\section*{Wrong attempt: field law of spin-valley relaxation in a warm SiMOS dot}

\textbf{This attempt ends in a wrong law.} I want the field dependence of $1/T_1$ for a SiMOS dot with valley splitting $E_V=0.5$~meV, between 0.5 and 2~T, at 3~K. My model is
\begin{equation}
H=\frac{E_V}{2}\tau_z+\frac{E_Z}{2}\sigma_z+\Delta\,\tau_y\sigma_x+\tau_x F ,\qquad E_Z=g\mu_B B=\hbar\omega_Z<E_V ,
\end{equation}
with an assumed $g=2$. The valley states $|\pm\rangle$ are chosen real. Spin-orbit coupling is even under time reversal, so the odd $\sigma_x$ comes with the odd $\tau_y$. $F$ is the bath operator. The field enters through $E_Z$ alone, and $|\Delta|\ll E_V-E_Z$. By $1/T_1$ I mean the direct transitions, first order in $F$, inside the lower valley doublet; routes through a thermally populated upper valley are outside the model.

To first order in $\Delta$, $|-\!\uparrow\rangle$ acquires some $|+\!\downarrow\rangle$, and $|-\!\downarrow\rangle$ some $|+\!\uparrow\rangle$. The two paths give the matrix element of $\tau_x$ between the dressed states:
\begin{equation}
i\Delta\left[\frac{1}{E_V+E_Z}-\frac{1}{E_V-E_Z}\right]=-i\,m,\qquad m=\frac{2\Delta E_Z}{E_V^2-E_Z^2}.
\end{equation}

Next, the bath. I define $S(\omega)=\int dt\,e^{i\omega t}\langle F(t)F(0)\rangle$, so that $\omega>0$ means energy given to the bath, and write $J(\omega)$ for $S(\omega)$ at $T=0$, $\omega>0$.

For phonons I take one longitudinal branch of speed $v_s$, mass density $\rho$, an isotropic deformation potential $\Xi$ and wavelengths long compared with the dot. With $\mathbf r=\langle+|\hat{\mathbf r}|-\rangle$ and the displacement field $\mathbf u$ at the dot, $F=\Xi\,(\mathbf r\cdot\nabla)(\nabla\cdot\mathbf u)$. Summing over modes gives
\begin{equation}
J_{\rm ph}(\omega)=\frac{\hbar\,\Xi^2 r^2}{6\pi\rho v_s^7}\,\omega^5 .
\end{equation}
For Johnson noise of a frequency-independent resistance $R$, whose voltage acts as a field $\delta V/\ell$ along $\mathbf r$,
\begin{equation}
J_{\rm J}(\omega)=\frac{2e^2r^2R}{\ell^2}\,\hbar\omega .
\end{equation}
Then I wrote
\begin{equation}
\frac{1}{T_1}=\frac{m^2}{\hbar^2}\,J(\omega_Z)\qquad\text{(wrong at this temperature)}
\end{equation}
and, for $E_Z\ll E_V$, read off $B^7$ for phonons and $B^3$ for Johnson noise. \textbf{Both exponents are wrong here.}

\subsection*{The symptom}

I checked the steady state. My rate contains emission and no absorption, so the spin ends up fully polarised. Boltzmann populations of the doublet demand a polarisation $\tanh(E_Z/2k_BT)$, which at 0.5~T is 0.111. A bath at 3~K cannot polarise the spin completely.

\subsection*{The faulty line}

The mixing amplitude and both $J(\omega)$ stand. The fault is the last rate equation: it puts the zero-temperature spectrum into a problem where $k_BT=0.259$~meV exceeds $E_Z$ throughout the field interval.

\subsection*{Mended derivation}

With $n=1/(e^{E_Z/k_BT}-1)$, emission and absorption are
\begin{equation}
\Gamma_\downarrow=\frac{m^2}{\hbar^2}J(\omega_Z)(1+n),\qquad
\Gamma_\uparrow=\frac{m^2}{\hbar^2}J(\omega_Z)\,n .
\end{equation}
Their ratio $\Gamma_\uparrow/\Gamma_\downarrow=e^{-E_Z/k_BT}$ restores the Boltzmann populations. The spin polarisation decays at the sum of the two rates:
\begin{equation}
\frac{1}{T_1}=\frac{m^2}{\hbar^2}\,J(\omega_Z)\coth\frac{E_Z}{2k_BT}.
\end{equation}
Let $J\propto\omega^s$, with $s=5$ for phonons and $s=1$ for Johnson noise. For $E_Z\ll E_V$, $m^2$ supplies $B^2$. For $k_BT\gg E_Z$ the hyperbolic cotangent tends to $2k_BT/E_Z$ and removes one power:
\begin{equation}
\frac{1}{T_1}\propto
\begin{cases}
B^{s+2}: & B^7 \text{ (phonons)},\; B^3 \text{ (Johnson)}, & T=0,\\
T\,B^{s+1}: & B^6 \text{ (phonons)},\; B^2 \text{ (Johnson)}, & k_BT\gg E_Z .
\end{cases}
\end{equation}

Since $E_Z/E_V$ reaches 0.463 at 2~T, I also keep the full denominator of $m$. The local exponent is
\begin{equation}
p=\frac{d\ln(1/T_1)}{d\ln B}=s+2+\frac{4E_Z^2}{E_V^2-E_Z^2}-\frac{E_Z/k_BT}{\sinh(E_Z/k_BT)} .
\end{equation}

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{cccc}
$B$ (T) & $E_Z$ (meV) & $\coth(E_Z/2k_BT)$ & $p$ (phonons)\\
\hline
0.5 & 0.0579 & 8.97 & 6.06\\
2 & 0.232 & 2.38 & 7.21
\end{tabular}
\end{center}

The third column is the factor by which the wrong formula makes $T_1$ too long, for either bath. If I instead fix the rate at 0.5~T and extrapolate to 2~T, keeping the full $m$ both times, the wrong formula overestimates the final rate by a factor 3.77. For Johnson noise it predicts a rise by 101; the mended formula gives 26.8.

The last column holds a trap: at 2~T the phonon exponent is above 7 although the bath is warm, because the growth of $m$ near the valley splitting outweighs the lost thermal power. An exponent near 7 there does not rescue the wrong line.

The wrong formula gives a larger local phonon exponent than the mended one throughout the field interval, by 0.99 at 0.5 T and 0.88 at 2 T. Both are plotted against $B$ with the full $m$, at $E_V=0.5$ meV, $T=3$ K and $g=2$, together with the mended exponent for $m\propto B$. That last curve stays near 6, while the growth of $m$ carries the full mended exponent across 7 close to the upper end of the interval.

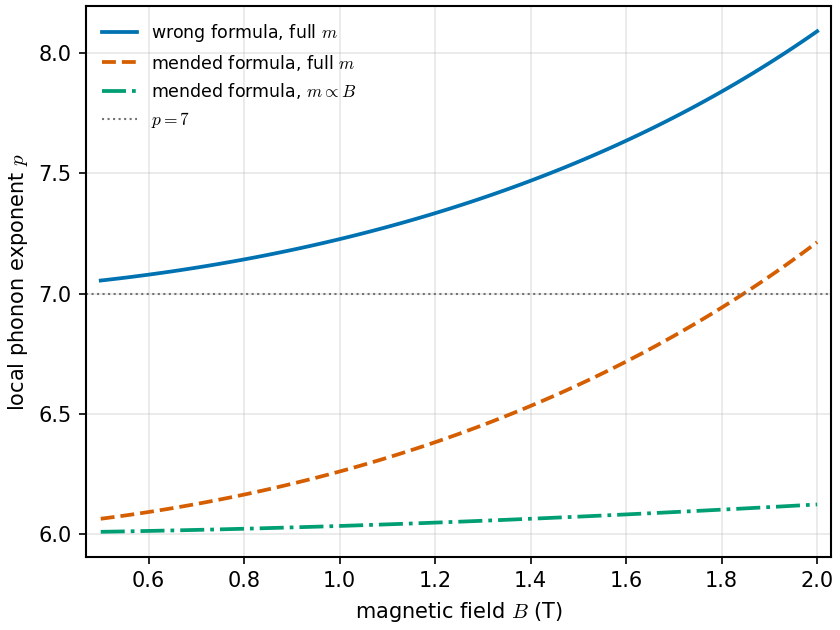

